Dear Clara,

Your silver cathode sits under 266 nm light, and its beam has a certain normalised emittance. Which way does that emittance move, and how far, if you make one of these changes and leave the rest alone?

\begin{enumerate}
\item[(a)] The wavelength goes from 266 nm to 275 nm.
\item[(b)] An extraction field of 5 MV/m, or of 20 MV/m, is switched on where there was none.
\item[(c)] The rms spot size goes from 20 $\mu$m to 10 $\mu$m.
\item[(d)] With the field of 20 MV/m left on, the wavelength is retuned until the emittance is back at its zero-field value. Where does it end up?
\end{enumerate}

\textbf{The result to use}

Let $W$ be the effective work function, $h\nu$ the photon energy and $\delta=h\nu-W>0$ the excess energy. My premises are these. The electrons in the metal are at zero temperature, and the filled band reaches deeper than $\delta$ below the Fermi level. Excited electrons have the free mass $m$. In the energy window that matters they are spread uniformly in kinetic energy $u$ (constant densities of states and a constant excitation probability) and isotropically in direction. Those that move towards the flat surface reach it without a collision. There they keep their transverse momentum, and they escape with certainty if their normal energy exceeds the barrier, otherwise not at all. Outside, they do not interact with each other.

Measure $u$ from the band bottom, and call the barrier height on that scale $V$. The fastest electrons then have $u=V+\delta$. With $c_\theta$ the cosine of the angle to the surface normal, escape requires $u c_\theta^2>V$, and the transverse energy is $u(1-c_\theta^2)$. Up to a common factor, the number of escaping electrons is
\begin{equation}
N=\int_V^{V+\delta}\!du\int_{\sqrt{V/u}}^{1}\!dc_\theta
=\left(\sqrt{V+\delta}-\sqrt V\right)^2 .
\label{eq:N}
\end{equation}
For their summed transverse energy, the integral over direction gives
\begin{equation}
\int_{\sqrt{V/u}}^{1}u(1-c_\theta^2)\,dc_\theta
=\frac{2u}{3}-\sqrt{Vu}+\frac{V^{3/2}}{3\sqrt u},
\end{equation}
and the integral over $u$ then gives
\begin{equation}
K=\frac{\delta}{3}\left(\sqrt{V+\delta}-\sqrt V\right)^2 .
\label{eq:K}
\end{equation}
The bracket cancels in the ratio, and the barrier height $V$ goes with it. The mean transverse energy is
\begin{equation}
T_\perp=\frac{K}{N}=\frac{h\nu-W}{3}.
\label{eq:mte}
\end{equation}

$T_\perp$ counts both transverse directions, so symmetry about the normal gives $\langle p_x^2\rangle=mT_\perp$. I define the normalised rms emittance as $\varepsilon=\sqrt{\langle x^2\rangle\langle p_x^2\rangle-\langle xp_x\rangle^2}/(mc)$, with $x$ and $p_x$ measured from their means. At the cathode, position and momentum are uncorrelated. With $s$ the rms spot size along $x$,
\begin{equation}
\varepsilon=s\sqrt{\frac{h\nu-W}{3mc^2}} .
\label{eq:emit}
\end{equation}

\textbf{Reasoning first}

(a) A longer wavelength means a smaller photon energy. The work function stays put, so the excess energy bears the whole loss, and the emittance falls. For a small step, Eq.~(\ref{eq:emit}) gives
\begin{equation}
\frac{d\ln\varepsilon}{d\ln\lambda}=-\frac{h\nu}{2(h\nu-W)} .
\label{eq:sens}
\end{equation}
The smaller the excess energy is compared with the photon energy, the more strongly the emittance responds.

(b) A uniform field along the normal exerts no transverse force, so one might expect no effect. But the field lowers the barrier. Electrons that were held back because too much of their energy was transverse can now leave, and the emittance rises. To find the size, let $F>0$ be the field strength that pulls electrons outwards, $e>0$ the elementary charge and $z$ the distance from the surface. Relative to the zero-field vacuum level, the classical image force and the field give the potential energy
\begin{equation}
U(z)=-\frac{e^2}{16\pi\varepsilon_0 z}-eFz .
\end{equation}
Its maximum lies at $z=\sqrt{e/(16\pi\varepsilon_0F)}$, and there the barrier has dropped by
\begin{equation}
\Delta=\sqrt{\frac{e^3F}{4\pi\varepsilon_0}} .
\label{eq:schottky}
\end{equation}
So $W$ becomes $W-\Delta$. Four times the field doubles $\Delta$, but the emittance follows the square root of $\delta+\Delta$, so its rise less than doubles.

(c) The spot size does not enter the energy balance. $T_\perp$ stays the same and $\varepsilon$ follows $s$ in proportion: half the spot, half the emittance.

(d) The field adds $\Delta$ to the excess energy. The photon energy must give up the same amount, so the wavelength has to be longer.

\textbf{Now the numbers}

For the zero-field work function I take the compiled value for the (100) face of silver, 4.36 eV (Patra 2017). The photon energy at 266 nm is 4.66 eV, which leaves an excess of 0.301 eV. Equation~(\ref{eq:mte}) gives a mean transverse energy of 100 meV, and Eq.~(\ref{eq:emit}) an emittance of 8.86 nm for the 20 $\mu$m spot.

(a) Equation~(\ref{eq:sens}) evaluates to −7.74 at the starting point: a small relative change in wavelength comes back multiplied by this factor. For the full step to 275 nm I use Eq.~(\ref{eq:emit}) itself. The photon energy drops by 3.27\%, the emittance by 29.8\%.

(b) At 5 MV/m the barrier drops by 0.0849 eV and the emittance rises by 13.2\%. At 20 MV/m the figures are 0.170 eV and 25.0\%.

(c) The emittance falls to 4.43 nm.

(d) Equal excess energies require
\begin{equation}
\frac{hc}{\lambda'}=\frac{hc}{\lambda}-\Delta ,
\end{equation}
so $\lambda'=$ 276.1 nm.

The three curves for the 20 $\mu$m spot draw apart towards longer wavelengths, where the excess energy is small and the same lowering of the barrier counts for more. They show the emittance against the wavelength without a field and at 5 and 20 MV/m, and a fourth curve shows the 10 $\mu$m spot without a field, all with the zero-field work function held at 4.36 eV. The curve for 20 MV/m comes down to the starting emittance, the horizontal line, at $\lambda'$, the vertical one.

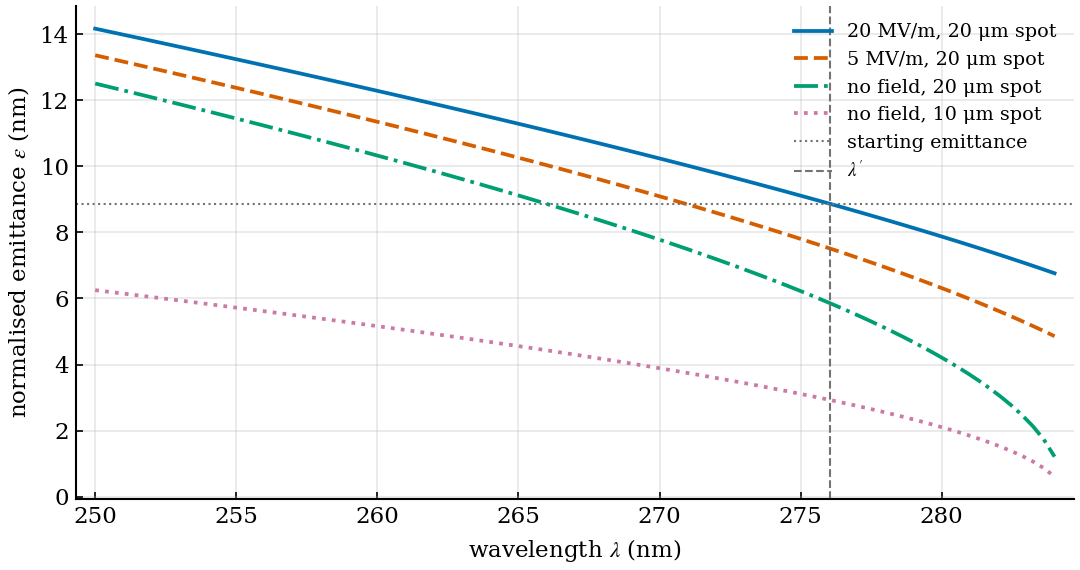

Here are the cases side by side:

\begin{center}
\begin{tabular}{lccc}
\hline
Case & Excess (eV) & $T_\perp$ (meV) & $\varepsilon$ (nm)\\
\hline
Start: 266 nm, no field, 20 $\mu$m & 0.301 & 100 & 8.86\\
(a) 275 nm & 0.149 & 49.5 & 6.23\\
(b) 5 MV/m & 0.386 & 129 & 10.0\\
(b) 20 MV/m & 0.471 & 157 & 11.1\\
(c) 10 $\mu$m spot & 0.301 & 100 & 4.43\\
(d) 20 MV/m and $\lambda'$ & 0.301 & 100 & 8.86\\
\hline
\end{tabular}
\end{center}

Within these premises, a change of spot size leaves $T_\perp$ alone, while a change of wavelength or field moves it by one third of the change in excess energy.

Yours,

Martin